Radial underfill spread from a reservoir of finite radius: comments line by line

The annotated result:

R² ln(R/r₀) − (R² − r₀²)/2 = h γ cos θ t/(3μ)

Here r₀ is the radius of the feed hole, R(t) the radius of the liquid front, h the gap between die and substrate, γ the surface tension of the liquid, θ its contact angle measured through the liquid, μ its viscosity and t the time since the front left the rim of the hole. Pressures are gauge pressures, so the surrounding gas has p = 0. The coordinate r runs outward from the axis of the hole, and z runs across the gap from the substrate at z = 0 to the die at z = h.

1. Beside “assume a thin, wetted gap”

The word “assume” stands for the following premises.

(a) The die and the substrate are flat, parallel and free of bumps. The gap h is constant.
(b) The liquid is Newtonian and incompressible, with constant μ. Inertia and gravity are left out, and the liquid does not slip on either wall.
(c) Between r₀ and R the flow is axisymmetric and purely radial. The turning flow at the rim of the hole and the local flow at the meniscus are left out.
(d) The reservoir holds the liquid at the rim at p(r₀) = 0 throughout the filling.
(e) The gas ahead of the front is vented and stays at p = 0.
(f) Both walls have the same constant contact angle, with 0 ≤ θ < π/2.
(g) The curvature of the front in the plane of the gap is neglected, and so are viscous normal stresses in the pressure conditions at the rim and at the front.
(h) At t = 0 the liquid fills the gap above the hole, so that R(0) = r₀.

Premise (b) removes time derivatives from the momentum equation. Time therefore enters the flow through the moving boundary R(t), and at each instant the flow is found as if R were fixed.

2. Beside “the velocity profile is parabolic”

The parabola can be derived for radial flow directly, without borrowing it from a straight channel. Let v(r, z) be the radial velocity. With no velocity along z, incompressibility reads

(1/r) ∂(r v)/∂r = 0.

Hence r v does not depend on r, and v = f(z)/r for some function f. The radial momentum equation without inertia is

∂p/∂r = μ { ∂²v/∂z² + ∂/∂r [ (1/r) ∂(r v)/∂r ] }.

The square bracket is the expression that incompressibility has just set to zero. The in-plane viscous term therefore vanishes identically for this flow, and no comparison of h with r is needed to drop it. What remains is

∂p/∂r = μ f″(z)/r.

The momentum equation along z gives ∂p/∂z = 0, so the left side does not depend on z. Then f″ cannot depend on z either. Write μ f″ = A, where A is constant across the gap and along the radius. Two integrations with f(0) = f(h) = 0 give

f(z) = −A z(h − z)/(2μ),
v(r, z) = −A z(h − z)/(2μ r).

For outward flow v is positive, so A must be negative: the pressure falls along the path of the liquid.

3. Beside “the pressure is logarithmic”

The previous comment leaves ∂p/∂r = A/r. Integration from the rim, where p = 0, gives

p(r) = A ln(r/r₀).

The logarithm has a geometric origin. The same volume per unit time crosses every cylinder around the axis, while the area of the cylinder grows in proportion to r. The velocity, and with it the pressure gradient, must fall as 1/r.

4. Beside “Darcy's law with permeability h²/12”

The volume flow rate through a cylinder of radius r is

Q = 2πr ∫₀ʰ v dz = −(πA/μ) ∫₀ʰ z(h − z) dz.

The integral is h³/2 − h³/3 = h³/6. Therefore

Q = −πA h³/(6μ).

Dividing by the area 2πrh gives the gap-averaged velocity

u = Q/(2πrh) = −A h²/(12μ r) = −(h²/(12μ)) ∂p/∂r.

The factor h²/12 is thus the average of the parabola z(h − z)/2 over the gap, and multiplied by −(1/μ) ∂p/∂r it gives the mean velocity. The velocity on the midplane, at z = h/2, follows from the profile as −A h²/(8μ r), which is 3/2 of the mean. Volume conservation at the front calls for the mean.

5. Beside “the capillary pressure is 2γ cos θ/h”

The Young–Laplace law sets the pressure jump across the meniscus equal to γ times the sum of its two principal curvatures. Premise (g) drops the in-plane curvature and leaves the curvature in the vertical section. With gravity and viscous normal stresses left out, the jump is uniform along that section. The curvature is then uniform too, and the section is a circular arc of some radius a.

Both walls have the same contact angle, so the centre of the arc lies on the midplane, at a height h/2 from each wall. At a wall the tangent to the arc makes the angle θ with the wall. The radius of the arc is perpendicular to this tangent, so it makes the angle θ with the normal to the wall. Its projection on that normal is a cos θ, and this projection must equal h/2:

a = h/(2 cos θ).

For θ < π/2 the liquid runs ahead along the walls and lags on the midplane. The centre of the arc then lies on the gas side, and the pressure is lower in the liquid than in the gas:

p(R) = −γ/a = −2γ cos θ/h.

The 2 comes from the two wetted walls. The liquid is drawn outward because the pressure at the front is below the pressure at the rim, which is zero.

6. Beside “hence the flow rate”

Setting r = R in the logarithmic pressure and using the meniscus condition gives

A ln(R/r₀) = −2γ cos θ/h,
A = −2γ cos θ/[h ln(R/r₀)].

The sign is negative for R > r₀, as outward flow requires. Substitution into Q = −πA h³/(6μ) yields

Q = π h² γ cos θ/[3μ ln(R/r₀)].

The flow rate falls as the front advances, because the fixed pressure difference acts across a growing logarithm.

7. Beside “the front moves with the fluid”

The meniscus is curved, so “the position of the front” needs a definition. Let R be the radius for which the liquid in the gap outside the hole has the volume

V = πh(R² − r₀²).

The capillary pressure condition is applied at this same R. Since the liquid is incompressible, dV/dt = Q, and therefore

2πhR dR/dt = Q.

The front speed dR/dt is thus the mean velocity u at r = R. Inserting Q gives the equation of motion

dR/dt = h γ cos θ/[6μ R ln(R/r₀)].

The product R ln(R/r₀) increases with R, so the front slows down as it spreads. One factor in the product comes from the longer perimeter, the other from the longer viscous path.

8. Beside “integrating”

Separate the variables for R > r₀:

R ln(R/r₀) dR = [h γ cos θ/(6μ)] dt.

Integrate the left side from r₀ to R by parts, with s as the running radius:

∫ s ln(s/r₀) ds = [ (s²/2) ln(s/r₀) ] − ∫ (s/2) ds.

The boundary term vanishes at s = r₀, because ln 1 = 0. The remaining integral is (R² − r₀²)/4. Hence

(R²/2) ln(R/r₀) − (R² − r₀²)/4 = h γ cos θ t/(6μ).

Multiplication by 2 gives the annotated result,

R² ln(R/r₀) − (R² − r₀²)/2 = h γ cos θ t/(3μ).

Differentiating its left side with respect to R returns 2R ln(R/r₀), since the two terms ±R cancel. This is positive for R > r₀. The left side therefore grows steadily from zero, and each time t > 0 belongs to one radius R > r₀.

9. Beside “at t = 0 the speed is infinite”

The equation of motion divides by ln(R/r₀), which is zero at the start. The solution is nevertheless finite, because the separated equation contains the logarithm as a factor and its integrand tends to zero at the rim.

To see the start in detail, set R = r₀ + s with s much smaller than r₀, and write ε = s/r₀. Then

(1 + ε)² ln(1 + ε) − [(1 + ε)² − 1]/2 = ε² + terms of order ε³.

The terms linear in ε cancel. To leading order the result becomes

s² = h γ cos θ t/(3μ).

The speed ds/dt grows as t^(−1/2) when t tends to zero, while the distance s tends to zero.

The same law describes a straight front fed from a straight edge. There the pressure falls linearly over the wetted length s, so ds/dt = [h²/(12μ)] · [2γ cos θ/(h s)] = h γ cos θ/(6μ s), and integration from s = 0 gives the expression above. A front close to the rim does not yet feel that the rim is curved.

10. Beside “radial filling is slower”

The claim concerns equal distances travelled from the feed, with the same h, γ, θ and μ. Put x = R/r₀. In units of 3μr₀²/(h γ cos θ), the radial front needs the time

F(x) = x² ln x − (x² − 1)/2,

and the straight front needs (x − 1)² for the same distance R − r₀. Both vanish at x = 1. The derivative of their difference is

d/dx [F(x) − (x − 1)²] = 2(x ln x − x + 1).

The bracket on the right is zero at x = 1 and has the derivative ln x, which is positive for x > 1. The difference is therefore positive for every x > 1, and the radial front takes longer.

11. Beside “a point reservoir”

The radius r₀ cannot be set to zero. At fixed R the left side of the result contains R² ln(R/r₀), which grows without bound as r₀ → 0, while the other term stays finite. The time to reach a given R then diverges: with a fixed pressure difference, a true point source delivers nothing.

The derivative of the left side with respect to r₀ at fixed R is r₀ − R²/r₀. It is negative for r₀ < R, so a wider hole shortens the time to a given radius.

12. Beside “R(t) must be found numerically”

A closed form exists in terms of the Lambert function W, defined by W(q) exp W(q) = q. Let τ = h γ cos θ t/(3μr₀²) and y = (R/r₀)². Since ln(R/r₀) = (ln y)/2, the result reads

y (ln y − 1) = 2τ − 1.

Put ln y = 1 + w. Then w exp(w) = (2τ − 1)/e, and

R(t) = r₀ exp{ [1 + W₀((2τ − 1)/e)]/2 }.

The principal branch W₀ is the right one. A front outside the rim has y ≥ 1, which means w ≥ −1, and this is the range of W₀. At τ = 0 the argument is −1/e, W₀ = −1 and R = r₀, as premise (h) demands.

13. Beside “for example”: a die fed through its substrate

A square die of side 10 mm is fed through a round hole of diameter 1 mm in the substrate below its centre. Hence r₀ = 0.50 mm. The nearest points of the die edge are the midpoints of its sides, at R = 5.0 mm. There the front stops being a full circle inside the gap, and the radial law ends.

The model takes these assumed values: gap h = 0.05 mm, surface tension γ = 0.03 N/m, contact angle θ = 30° and viscosity μ = 0.1 Pa s. The times and pressures below belong to this model.

The capillary pressure difference is 2γ cos θ/h = 1.04 kPa. The coefficient on the right side of the result is

h γ cos θ/(3μ) = 4.33 mm²/s.

The left side, evaluated at the edge, is

R² ln(R/r₀) − (R² − r₀²)/2 = 45.2 mm².

Their quotient is the time at which the front reaches the midpoints of the sides:

t = 10.4 s.

A straight front in the same gap would cover the same distance R − r₀ in 4.68 s. The radial front takes 2.23 times as long, in the direction proved in comment 10.

The two fronts start out almost together, and the radial one then falls further and further behind the straight one on the way to the die edge. Plotted is the time each front needs to cover the distance R − r₀, against R/r₀, with r₀ = 0.50 mm, h = 0.05 mm, γ = 0.03 N/m, θ = 30° and μ = 0.1 Pa s held fixed.

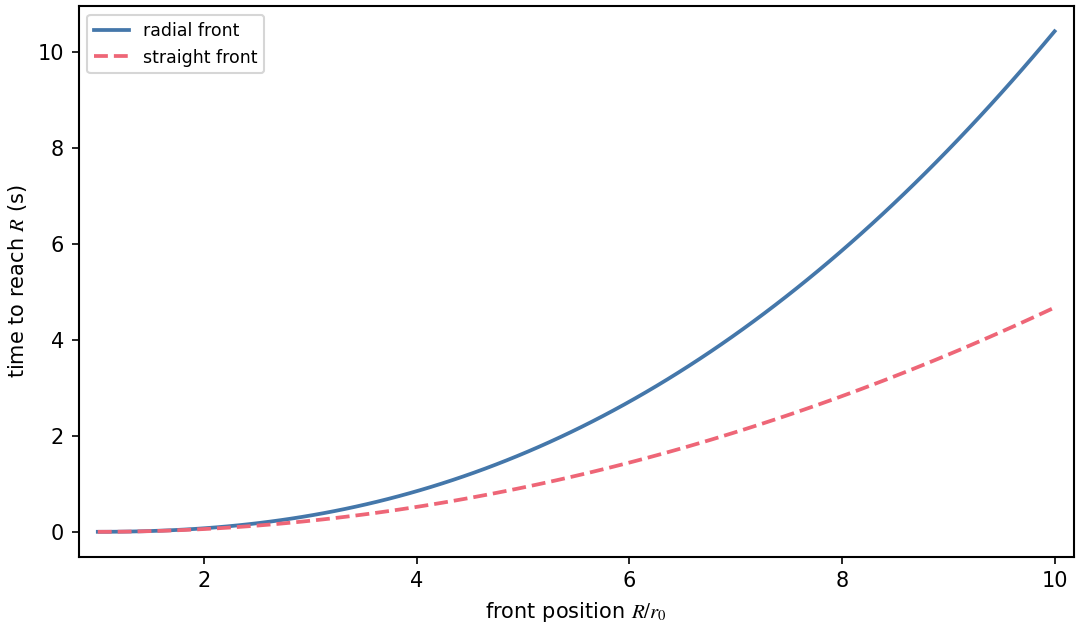

At half the edge time the Lambert form gives R = 3.83 mm. On arrival at the edge the front moves at 0.188 mm/s. The circle then covers 78.5 % of the die area, counting the area above the hole. The four corners are still dry, and their filling requires a flow calculation without circular symmetry.